# Rolling before sliding: limits and scaling for an adhered sphere

## The criterion

**Student:** Drag pushes an adhered particle along the wall. Why should it roll rather than slide?

**Lecturer:** Compare two thresholds. A sphere of radius $R$ rests on a horizontal wall in a linear shear flow of rate $\dot\gamma$. The gas is an incompressible, no-slip continuum of viscosity $\eta$ and density $\rho$, with $\mathrm{Re}=\rho\dot\gamma R^2/\eta\ll1$. The contact radius is $a\ll R$, and we take the flow to be that past an undeformed sphere touching the wall. O'Neill's Stokes solution gives the drag and the torque about the centre,

$$F=6\pi f\eta\dot\gamma R^2,\qquad T=4\pi f_T\eta\dot\gamma R^3,$$

with the given coefficients $f$ = 1.7009 and $f_T$ = 0.94399. Both tip the sphere downstream, so their moment about the downstream edge of the contact is

$$FR+T=\lambda FR,\qquad \lambda=1+\frac{2f_T}{3f}.$$

Let a force $N$ clamp the sphere along the vertical through its centre. Rolling begins at $\lambda FR=Na$, and sliding at $F=\mu_sN$, where $\mu_s$ is the static friction coefficient. Rolling therefore comes first when

$$\frac aR<\lambda\mu_s,\tag{1}$$

with $\lambda$ = 1.37.

**Student:** But $N$ cancels because you put the same force into both laws.

**Lecturer:** Yes, pivoting about the edge and Coulomb friction with a common $N$ are premises. A resisting moment $\chi Na$ would multiply the left side of (1) by $\chi$.

## Dimensional analysis

**Student:** Then adhesion has vanished from an adhesion problem.

**Lecturer:** It survives in $a$. Take a Johnson–Kendall–Roberts contact: smooth elastic bodies with short-range attraction and work of adhesion $w$. The contact modulus obeys $1/E^*=1/E'_p+1/E'_w$, where $E'=E/(1-\nu^2)$ is formed from Young's modulus and Poisson's ratio of the particle or the wall. The external load $P$, positive towards the wall, is

$$P=\frac{4E^*a^3}{3R}-\sqrt{8\pi wE^*a^3}.$$

Its minimum is $-F_a$, with the pull-off force $F_a=3\pi wR/2$. Solving this quadratic in $a^{3/2}$ on the stable branch, with $p=P/F_a$, gives

$$\frac aR=\varepsilon_0\,\phi(p),\qquad \varepsilon_0=\left(\frac{9\pi w}{2E^*R}\right)^{1/3},\qquad \phi=\left(\frac{1+\sqrt{1+p}}{2}\right)^{2/3}.$$

We set $N=F_a+P$, where $P$ is the weight $4\pi\rho_pgR^3/3$ minus the lift. Here $\rho_p$ is the particle density, and buoyancy is omitted. For the lift we use the small-Re result of Leighton and Acrivos, $c_L\rho\dot\gamma^2R^4$, with the given $c_L$ = 9.22. Drag and torque keep their Stokes values.

The eight quantities $R$, $w$, $E^*$, $\eta$, $\rho$, $\dot\gamma$, $\rho_pg$ and $\mu_s$ involve three dimensions, so they form five groups. Choose $\varepsilon_0$, $\mu_s$ and

$$x=\frac F{F_a}=\frac{4f\eta\dot\gamma R}{w},\qquad B=\frac{8\rho_pgR^2}{9w},\qquad \kappa=\frac{c_L\rho wR}{24\pi f^2\eta^2}.$$

Then $p=B-\kappa x^2$ and $\mathrm{Re}=6\pi f\kappa x/c_L$. The group $x$ measures the drive, $B$ the weight and $\kappa$ the lift.

## Friction, size and stiffness

**Student:** Start with $B=\kappa=0$. What is left?

**Lecturer:** Sliding needs $x=\mu_s$, and rolling needs $x=\mu_0\equiv\varepsilon_0/\lambda$. The corresponding wall stresses $\tau=\eta\dot\gamma$ are

$$\tau_s=\frac{\mu_sw}{4fR},\qquad \tau_r=\frac{w}{4f\lambda R}\left(\frac{9\pi w}{2E^*R}\right)^{1/3}.$$

The stress for first motion rises linearly with $\mu_s$ up to the crossover $\mu_s=\mu_0$ and is constant beyond it. Since $\tau_r\propto R^{-4/3}$ while $\tau_s\propto R^{-1}$, large spheres roll and small ones slide. Varying one parameter at a time, the thresholds cross at

$$R_c=\frac{9\pi w}{2E^*(\lambda\mu_s)^3},\qquad E_c^*=\frac{9\pi w}{2R(\lambda\mu_s)^3}.$$

Contacts softer than $E_c^*$ slide first.

**Student:** Whose softness, the particle's or the wall's?

**Lecturer:** Put $m=E'_p/E'_w$, so that $1/E^*=(1+m)/E'_p$. For $m\ll1$, $\varepsilon_0$ is its rigid-wall value times $(1+m)^{1/3}\simeq1+m/3$. For $m\gg1$ it is its rigid-particle value times $1+1/(3m)$. The two compliances are equal at $m=1$.

## Weight and lift

**Student:** Lift unloads the contact. Surely that favours sliding.

**Lecturer:** It lowers both resistances through the same $N$. The thresholds become

$$\frac{x}{1+p}=\mu_s\quad\text{(sliding)},\qquad \frac{x}{1+p}=\mu_0\,\phi(p)\quad\text{(rolling)}.$$

As the shear grows, $p$ falls, so the left side rises and $\phi$ falls. The left side diverges as $p\to-1$, so one threshold is reached before pull-off. Rolling is first if its condition is already exceeded at the sliding load $p_s$:

$$\varepsilon_0\,\phi(p_s)<\lambda\mu_s.\tag{2}$$

Lift shrinks the contact, and thus it favours rolling.

**Student:** By how much?

**Lecturer:** Set $B=0$, $q=\kappa\mu_s^2$ and $u=1+p_s$. At sliding $x=\mu_su$, so $u=1-qu^2$ and

$$u=\frac{2}{1+\sqrt{1+4q}}.$$

For $q\ll1$, $u\simeq1-q$. Expanding $\phi\simeq1+p/6$ and restoring a small weight turns (2) into

$$\varepsilon_0<\lambda\mu_s\left[1+\frac{q-B}{6}\right]$$

to first order. The same expansion in $x=\mu_0(1+p)\phi(p)$ gives the rolling threshold

$$x_r\simeq\mu_0\left[1+\frac76\left(B-\kappa\mu_0^2\right)\right].$$

For $q\gg1$, $u\simeq q^{-1/2}\left(1-\tfrac12q^{-1/2}\right)$, and

$$\phi(p_s)\simeq2^{-2/3}\left(1+\tfrac23q^{-1/4}\right).$$

The crossover lies at $q\sim1$. Because $\phi\ge2^{-2/3}$, lift can raise the limiting $\varepsilon_0$ by at most a factor $2^{2/3}$. At large $q$ the sliding drive tends to $\kappa^{-1/2}$, so $\mathrm{Re}\ll1$ there demands $\kappa\ll1$ and hence $\mu_s\gg1$.

**Student:** And a heavy sphere?

**Lecturer:** With $\kappa=0$ we have $p=B$. For $B\gg1$, $\phi\simeq(B/4)^{1/3}\left(1+\tfrac23B^{-1/2}\right)$, so

$$\frac aR\simeq\left(\frac{\pi\rho_pgR}{E^*}\right)^{1/3}\left(1+\tfrac23B^{-1/2}\right).$$

Adhesion drops out of the leading term, and $a/R$ now grows with size. The crossover $B=1$ lies at $R_B=\sqrt{9w/(8\rho_pg)}$.

## A soft polymer sphere on quartz in air

**Student:** Where does a particle of diameter 5 µm sit among these limits?

**Lecturer:** Assume a model polymer with $E$ = 200 MPa, $\nu$ = 0.4 and $\rho_p$ = 1000 kg/m³, and an interface with $w$ = 0.01 J/m² and $\mu_s$ = 0.3. For air assume $\eta$ = 1.8 × 10⁻⁵ Pa s and $\rho$ = 1.2 kg/m³, and take $g$ = 9.81 m/s². The results belong to this model.

For quartz, the compiled values (Xie 2023) of $C_{11}$, $C_{12}$, $C_{13}$, $C_{33}$ and $C_{44}$ are 86.79, 6.986, 11.75, 105.49 and 58.32 GPa. We replace the crystal by an isotropic solid with the Voigt averages

$$K_V=\frac{2C_{11}+2C_{12}+4C_{13}+C_{33}}{9},\qquad G_V=\frac{7C_{11}-5C_{12}-4C_{13}+2C_{33}+12C_{44}}{30}.$$

Then $E'_w=4G_V(3K_V+G_V)/(3K_V+4G_V)$ = 101 GPa, and the scales follow.

| Quantity | Value |
|---|---|
| Stiffness ratio $m$ | 0.00235 |
| Pull-off force $F_a$ | 118 nN |
| Unloaded contact radius $\varepsilon_0R$ | 155 nm |
| $\varepsilon_0$ | 0.0620 |
| $\lambda\mu_s$ | 0.411 |
| Crossover friction $\mu_0$ | 0.0452 |
| Rolling stress $\tau_r$ | 26.6 Pa |
| Sliding stress $\tau_s$ | 176 Pa |
| Weight group $B$ | 5.45 × 10⁻⁶ |
| Lift group $\kappa$ | 3.91 |
| Crossover radius $R_c$ | 8.57 nm |
| Crossover modulus $E_c^*$ | 0.815 MPa |
| Crossover radius $R_B$ | 1.07 mm |

The sphere rolls first, with $\tau_s/\tau_r$ = 6.6. Lift outweighs gravity at that threshold. Together they lower the rolling stress by 0.93 percent and the crossover friction by 0.13 percent.

How much smaller would the sphere have to be to slide first? The plot shows $\tau_r$ and $\tau_s$ against $R$ for $B=\kappa=0$, with $w$ = 0.01 J/m², $E^*$ = 238 MPa and $\mu_s$ = 0.3 held fixed; the lower line sets the first motion. The gap narrows only as $\tau_s/\tau_r\propto R^{1/3}$, so the radius must fall from 2.5 µm to $R_c$ = 8.57 nm before the model's two lines cross.

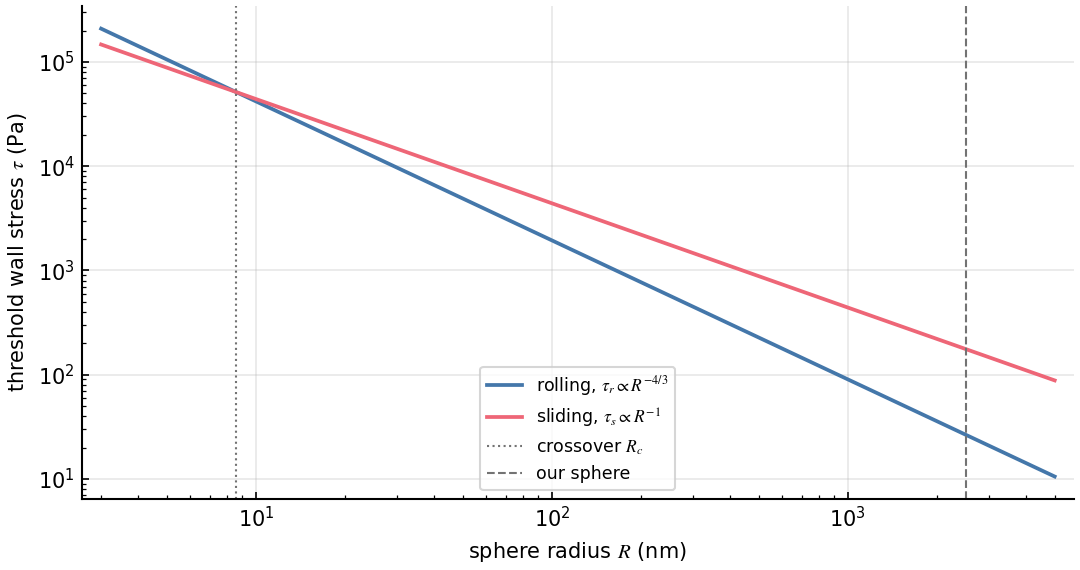

**Student:** Do those numbers respect your own premises?

**Lecturer:** At $R_c$ and $E_c^*$ we have $a/R$ = 0.411, so these two crossovers extrapolate the small-contact law. The boundary satisfies $a\ll R$ when $\lambda\mu_s\ll1$, as it does at $\mu_s=\mu_0$.

The Reynolds number is 0.62 at $\tau_r$ and 4.1 at $\tau_s$. The first is below one but above one half, so $\tau_r$ is the model's value with the Stokes coefficients held fixed. At the rolling threshold $\mathrm{Re}\propto R^{2/3}$, and it reaches one at a radius of 5.2 µm, far below $R_B$.

**Student:** The second exceeds one. Doesn't that spoil the comparison?

**Lecturer:** The ordering does not require the flow to reach $\tau_s$. When rolling begins, the contact has to supply a tangential force of about $\mu_0N$, which is less than the available $\mu_sN$. To reverse the order at the unloaded contact radius, the lever arm of the drag would have to fall from 1.37 $R$ to below $\varepsilon_0R/\mu_s$ = 0.21 $R$.